# Appendix: The Gonze–Scheffler relation for the exact-exchange kernel

## Conventions and premises

Frequencies are written as energies ($\hbar=1$). The ground state is a closed shell with real Kohn–Sham orbitals $\varphi_p$ and energies $\varepsilon_p$. The letters $i,k$ denote occupied orbitals, $a$ denotes an empty one, and $\omega_{ia}=\varepsilon_a-\varepsilon_i$. With the Coulomb interaction $w(\mathbf r,\mathbf r')$,

$$(pq|rs)=\iint \varphi_p(\mathbf r)\varphi_q(\mathbf r)\,w(\mathbf r,\mathbf r')\,\varphi_r(\mathbf r')\varphi_s(\mathbf r')\,d\mathbf r\,d\mathbf r',\qquad \langle p|\Sigma_x|q\rangle=-\sum_k (pk|kq),$$

where $k$ runs over the doubly occupied spatial orbitals. The abbreviations $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$ are used.

The interaction is scaled by $\lambda$, and the local potential $v_\lambda$ is adjusted so that the ground-state density stays fixed:

$$H_\lambda=T+\lambda V_{ee}+\sum_n v_\lambda(\mathbf r_n),\qquad v_\lambda=v_s-\lambda(v_H+v_x)+O(\lambda^2).$$

At $\lambda=0$ this is the Kohn–Sham system. The first-order term defines the local exchange potential $v_x$. Perturbation theory in $\lambda$ along this path is Görling–Levy theory.

Three further premises hold throughout:

- Functions are expanded in a finite basis. Response functions are then symmetric matrices between potentials, taken modulo constants, and density changes of zero total charge. They are invertible away from isolated frequencies.
- The excitation energy $\omega_{ia}$ differs from every other excitation energy of the Kohn–Sham system, apart from the spin partners of the same transition.
- The quantities used are differentiable in $\lambda$ at $\lambda=0$.

## Problem 1. Excitation energies to first order

Find the first-order change of the excitation energy for the singlet and the triplet made from $i\to a$.

**Solution.** The first-order perturbation is

$$H^{(1)}=V_{ee}-\sum_n\left[v_H(\mathbf r_n)+v_x(\mathbf r_n)\right].$$

Let $\Phi_\sigma=c^\dagger_{a\sigma}c_{i\sigma}\Phi_0$. For a determinant with the set $O$ of occupied spin orbitals,

$$\langle V_{ee}\rangle=\tfrac12\sum_{p,q\in O}A_{pq},\qquad A_{pq}=J_{pq}-\delta_{\sigma_p\sigma_q}K_{pq}.$$

The sum of $A_{pq}$ over all $q$ occupied in $\Phi_0$ is $\langle p|v_H+\Sigma_x|p\rangle$. Removing $i\sigma$ subtracts this sum for $p=i$. Adding $a\sigma$ contributes the sum for $p=a$, less the pair term with the missing electron $i\sigma$, which is $J_{ia}-K_{ia}$. Therefore

$$\langle\Phi_\sigma|V_{ee}|\Phi_\sigma\rangle-\langle\Phi_0|V_{ee}|\Phi_0\rangle=\langle a|v_H+\Sigma_x|a\rangle-\langle i|v_H+\Sigma_x|i\rangle-J_{ia}+K_{ia}.$$

The one-body part of $H^{(1)}$ cancels $v_H$ and subtracts $v_x$. The determinants $\Phi_\uparrow$ and $\Phi_\downarrow$ differ in two spin orbitals, so $V_{ee}$ alone couples them, with $\langle\Phi_\uparrow|V_{ee}|\Phi_\downarrow\rangle=K_{ia}$.

The singlet is $(\Phi_\uparrow+\Phi_\downarrow)/\sqrt2$ and the triplet component with zero spin projection is $(\Phi_\uparrow-\Phi_\downarrow)/\sqrt2$. The coupling adds $+K_{ia}$ to the first and $-K_{ia}$ to the second. With $D$ for the derivative of the excitation energy at $\lambda=0$,

$$D^S=\langle a|\Sigma_x-v_x|a\rangle-\langle i|\Sigma_x-v_x|i\rangle-(ii|aa)+2(ia|ia),$$

$$D^T=\langle a|\Sigma_x-v_x|a\rangle-\langle i|\Sigma_x-v_x|i\rangle-(ii|aa).$$

## Problem 2. The single-pole shift

Express the shift of an isolated Kohn–Sham pole through the kernel, in both spin channels.

**Solution.** In the singlet channel both spins feel the same potential $\delta v$, and the response is $\delta n=\delta n_\uparrow+\delta n_\downarrow$. In the triplet channel the potentials are $\pm\delta v$ for spin up and down, and the response is $\delta m=\delta n_\uparrow-\delta n_\downarrow$. Let $\rho_q$ be the product of the occupied and the empty orbital of transition $q$. Each spin contributes $\rho_q\rho_q^{\mathsf T}\left[(\omega-\omega_q)^{-1}-(\omega+\omega_q)^{-1}\right]$, so both channels have the Kohn–Sham response

$$\chi_s(\omega)=\sum_q\frac{4\omega_q\,\rho_q\rho_q^{\mathsf T}}{\omega^2-\omega_q^2}.$$

The spin-resolved kernel $f^{\sigma\sigma'}$, with its Hartree part included, changes the effective potential by $\sum_{\sigma'}f^{\sigma\sigma'}\delta n_{\sigma'}$. Inserting $\delta n_\sigma=\delta n/2$ or $\delta n_\sigma=\pm\delta m/2$ gives the channel kernels

$$f^{S}=\tfrac12\left(f^{\uparrow\uparrow}+f^{\uparrow\downarrow}\right),\qquad f^{T}=\tfrac12\left(f^{\uparrow\uparrow}-f^{\uparrow\downarrow}\right),$$

and in each channel $\chi^{-1}=\chi_s^{-1}-f$. The Hartree part is $w$ for every spin pair. It therefore enters $f^S$ as $w$ and drops out of $f^T$.

An excitation is a free oscillation, $\delta n=\chi_s f\,\delta n$. The single-pole approximation keeps the resonant term $2\rho\rho^{\mathsf T}/(\omega-\omega_{ia})$ of $\chi_s$, with $\rho=\varphi_i\varphi_a$. Then $\delta n\propto\rho$, and

$$\omega-\omega_{ia}=2\,\rho^{\mathsf T}f(\omega)\rho .$$

Evaluating the right-hand side at the Kohn–Sham frequency defines the single-pole shift

$$\Delta=2\,\rho^{\mathsf T}f(\omega_{ia})\,\rho .$$

## Problem 3. The first-order response near the pole

Define the exact-exchange kernel through the coupling-constant path, and find the singular part of the first-order response at $\omega_{ia}$.

**Solution.** Let $\chi_\lambda$ be the response of $H_\lambda$ in one of the two channels. The kernel of first order in the interaction, Hartree plus exchange, is defined by

$$\chi_\lambda^{-1}=\chi_s^{-1}-\lambda f_{Hx}+O(\lambda^2).$$

Differentiating $\chi_\lambda$ at $\lambda=0$ gives $\chi^{(1)}=\chi_s f_{Hx}\chi_s$, hence

$$f_{Hx}(\omega)=\chi_s^{-1}(\omega)\,\chi^{(1)}(\omega)\,\chi_s^{-1}(\omega).$$

By the Lehmann representation, $\chi_\lambda$ has near $\omega_{ia}$ the isolated pole

$$\frac{2}{\omega-\Omega_\lambda}\,g_\lambda g_\lambda^{\mathsf T},\qquad g_0=\rho,\quad \Omega_0=\omega_{ia},\quad \left.\frac{d\Omega_\lambda}{d\lambda}\right|_0=D .$$

Here $D$ is $D^S$ or $D^T$ from Problem 1, because $\Omega_\lambda$ is the excitation energy of $H_\lambda$ in that channel. With $\delta=\omega-\omega_{ia}$ and $\eta=dg_\lambda/d\lambda$ at $\lambda=0$,

$$\chi^{(1)}=D\,\frac{2\rho\rho^{\mathsf T}}{\delta^2}+\frac{2\left(\rho\eta^{\mathsf T}+\eta\rho^{\mathsf T}\right)}{\delta}+C(\omega),$$

where $C$ is regular at $\delta=0$. The shift of the pole sits in the coefficient of the double pole.

## Problem 4. The Gonze–Scheffler relation

Show that $f_{Hx}$ is finite at $\omega_{ia}$ and that its single-pole shift equals $D$.

**Solution.** Split the Kohn–Sham response into its resonant term and the rest:

$$\chi_s=\frac{2\rho\rho^{\mathsf T}}{\delta}+B(\omega).$$

Let $B$ be invertible at $\omega_{ia}$ and let $b=\rho^{\mathsf T}B^{-1}\rho\neq0$ there. The Sherman–Morrison formula gives

$$\chi_s^{-1}=B^{-1}-\frac{2B^{-1}\rho\rho^{\mathsf T}B^{-1}}{\delta+2b},\qquad u\equiv\chi_s^{-1}\rho=\frac{\delta}{\delta+2b}\,B^{-1}\rho .$$

So $\chi_s^{-1}$ stays finite at the resonance, and $\chi_s^{-1}\rho$ vanishes in proportion to $\delta$. In $\chi_s^{-1}\chi^{(1)}\chi_s^{-1}$ the double pole is multiplied by two such factors and each simple-pole term by at least one. Every term is finite, and so is $f_{Hx}(\omega_{ia})$.

For the matrix element with $\rho$ on both sides,

$$\rho^{\mathsf T}f_{Hx}\rho=u^{\mathsf T}\chi^{(1)}u=D\,\frac{2(\rho^{\mathsf T}u)^2}{\delta^2}+\frac{4(\rho^{\mathsf T}u)(\eta^{\mathsf T}u)}{\delta}+u^{\mathsf T}Cu .$$

Since $\rho^{\mathsf T}u=\delta\,b/(\delta+2b)$, the first term tends to $D/2$. The second is of order $\delta$ and the third of order $\delta^2$. Hence

$$\Delta=2\,\rho^{\mathsf T}f_{Hx}(\omega_{ia})\,\rho=D .$$

With Problem 1 this is the Gonze–Scheffler relation for the singlet,

$$\boxed{\;\omega^S=\varepsilon_a-\varepsilon_i+\langle a|\Sigma_x-v_x|a\rangle-\langle i|\Sigma_x-v_x|i\rangle-(ii|aa)+2(ia|ia)\;}$$

and the triplet energy $\omega^T$ follows by omitting the last term. The orbital matrix elements of the nonlocal $\Sigma_x$ thus enter a theory with a local potential through the value of the kernel at the resonance.

## Problem 5. One doubly occupied orbital

Specialise to two electrons in one orbital $\varphi_i$. Evaluate the relation from the orbital formula and, independently, from the kernel.

**Solution.** First find the exchange potential. To first order in $\lambda$, the two-body part of the perturbation that remains after mean-field terms are separated off admixes double excitations. A one-body density operator has no matrix element between a determinant and its double excitations, so these leave the density unchanged at this order. The remaining one-body perturbation is $\Sigma_x-v_x$. On the single occupied orbital of spin $\sigma$, $\Sigma_x$ acts as multiplication by a local function. The density is therefore kept by

$$v_{x\sigma}(\mathbf r,t)=-\int w(\mathbf r,\mathbf r')\,n_\sigma(\mathbf r',t)\,d\mathbf r',$$

up to a spatial constant. The same argument applies under a time-dependent probe, because noninteracting propagation maps double excitations of the moving determinant onto double excitations.

*Orbital formula.* In the ground state $n_\sigma=\varphi_i^2$, so

$$\langle i|\Sigma_x-v_x|i\rangle=-J_{ii}+J_{ii}=0,\qquad \langle a|\Sigma_x-v_x|a\rangle=-K_{ia}+J_{ia}.$$

Insertion gives

$$\omega^S=\omega_{ia}+K_{ia},\qquad \omega^T=\omega_{ia}-K_{ia}.$$

*Kernel.* Differentiating $v_{x\sigma}$ gives $f_x^{\sigma\sigma'}=-\delta_{\sigma\sigma'}w$. With the Hartree part, $f_{Hx}^{\uparrow\uparrow}=0$ and $f_{Hx}^{\uparrow\downarrow}=w$, so

$$f_{Hx}^S=\tfrac12w,\qquad f_{Hx}^T=-\tfrac12w .$$

The shifts $2\rho^{\mathsf T}f_{Hx}\rho$ are $+K_{ia}$ and $-K_{ia}$, in agreement with the orbital formula. For this system the kernel does not depend on frequency.

## Problem 6. Ethylene, π → π\*, in a minimal basis

Describe the π electrons of ethylene by one orthogonalised $p_\pi$ function on each carbon atom, with two electrons in total. The σ electrons enter through the parameters. Products of different basis functions are neglected in the Coulomb integrals. The model has a hopping element $-t$, an on-site repulsion $U$ and an inter-site repulsion $V$. The assumed values are $t=$ 2.5 eV, $U=$ 11 eV and $V=$ 7 eV. Find the singlet and triplet excitation energies from the Gonze–Scheffler relation.

**Solution.** The two sites are equivalent, so a local potential that respects this symmetry is the same on both and shifts all orbital energies equally. The Kohn–Sham orbitals are

$$\pi=\frac{1}{\sqrt2}(1,1),\qquad \pi^*=\frac{1}{\sqrt2}(1,-1),$$

with energies $-t$ and $+t$ relative to that common shift. Hence $\omega_{ia}=2t$. The orbital product on the two sites and the Coulomb matrix are

$$\rho=\tfrac12\begin{pmatrix}1\\-1\end{pmatrix},\qquad w=\begin{pmatrix}U&V\\V&U\end{pmatrix},$$

which give

$$K\equiv K_{ia}=\rho^{\mathsf T}w\rho=\frac{U-V}{2},\qquad J_{ii}=J_{ia}=\frac{U+V}{2}.$$

The premises of Problem 4 are met. The other Kohn–Sham excitation, a double one, lies at $4t$. The space of charge-conserving density changes has the single direction $\rho$. In it $B=-2\rho\rho^{\mathsf T}/(\omega+\omega_{ia})$ is invertible, with $b=-\omega_{ia}$ at the resonance.

The contributions to the relation are:

| Term | Expression | Value (eV) |
|---|---|---|
| $\varepsilon_a-\varepsilon_i$ | $2t$ | 5 |
| $\langle a\vert\Sigma_x-v_x\vert a\rangle$ | $J_{ia}-K$ | 7 |
| $-\langle i\vert\Sigma_x-v_x\vert i\rangle$ | $J_{ii}-J_{ii}$ | 0 |
| $-(ii\vert aa)$ | $-J_{ia}$ | −9 |
| $2(ia\vert ia)$, singlet | $U-V$ | 4 |

Their sums are

$$\omega^S=2t+\frac{U-V}{2},\qquad \omega^T=2t-\frac{U-V}{2}.$$

For the assumed parameters the model gives a singlet at 7 eV and a triplet at 3 eV. The splitting is $U-V$, or 4 eV.

## Problem 7. Comparison with diagonalisation of the ethylene model

Diagonalise the two-electron Hamiltonian of the model at coupling $\lambda$. Compare its excitation energies with the relation and with the full solution of the response equation for $f_{Hx}$.

**Solution.** Symmetry keeps the site densities equal for every $\lambda$, so $v_\lambda$ is a constant and can be dropped. The triplet has one electron on each site and energy $\lambda V$. The singlet that is odd under exchange of the sites has both electrons on one site and energy $\lambda U$. The two even singlets, one with both electrons on the same site and one with the electrons on different sites, are coupled by

$$\begin{pmatrix}\lambda U&-2t\\-2t&\lambda V\end{pmatrix},\qquad E_0=\lambda\frac{U+V}{2}-\sqrt{4t^2+K^2\lambda^2}.$$

The excitation energies are therefore

$$\Omega_\lambda^{S,T}=\sqrt{4t^2+K^2\lambda^2}\pm\lambda K=2t\pm\lambda K+\frac{K^2\lambda^2}{4t}+O(\lambda^4),$$

with the upper sign for the singlet. The terms up to first order, taken at $\lambda=1$, are the Gonze–Scheffler energies of Problem 6.

The response equation with $f_{Hx}^{S,T}=\pm\tfrac12w$ and both the resonant and the antiresonant term of $\chi_s$ has its poles where $\det(1-\chi_sf_{Hx})=0$. With $\omega_{ia}=2t$ this gives

$$\omega^2=4t^2\pm4tK .$$

For the assumed parameters $K<t$, so both roots are real. Scaling the kernel by $\lambda$ and expanding,

$$\sqrt{4t^2\pm4t\lambda K}=2t\pm\lambda K-\frac{K^2\lambda^2}{4t}+O(\lambda^3).$$

All three results share the first-order term. The second-order terms of the diagonalisation and of the full response equation have equal size and opposite sign. Their difference, $K^2\lambda^2/(2t)$, comes from the parts of the kernel beyond first order in the interaction.

The expansion in $\lambda$ is illustrated by the singlet and triplet excitation energies between $\lambda=0$ and $\lambda=1$, plotted for $t=$ 2.5 eV, $U=$ 11 eV and $V=$ 7 eV. In each channel the three curves leave the Kohn–Sham value $2t$ with a common slope. The diagonalisation then bends upwards from the straight first-order line, and the full response with $f_{Hx}$ bends downwards.

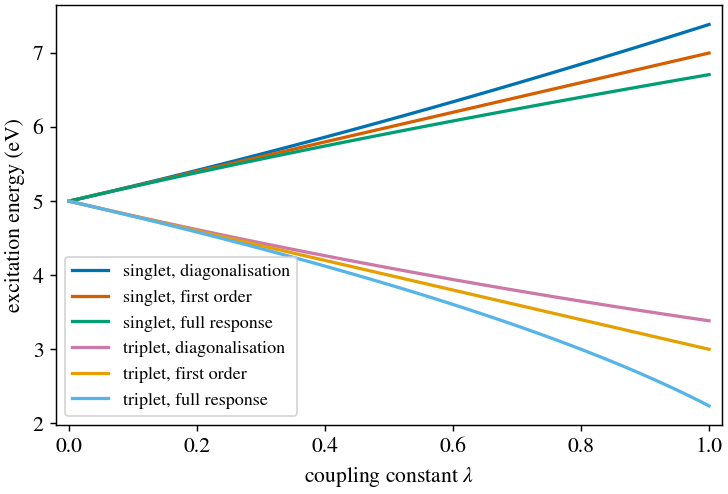

At $\lambda=1$ the model gives:

| Treatment | Singlet (eV) | Triplet (eV) |
|---|---|---|
| Kohn–Sham difference | 5 | 5 |
| Gonze–Scheffler relation | 7 | 3 |
| Full response with $f_{Hx}$ | 6.71 | 2.24 |
| Two-electron diagonalisation | 7.39 | 3.39 |

The relation lies below the diagonalisation by the same amount in both channels,

$$\sqrt{4t^2+K^2}-2t,$$

which is 0.385 eV here. The singlet–triplet splitting $U-V$ of the relation therefore coincides with that of the diagonalised model.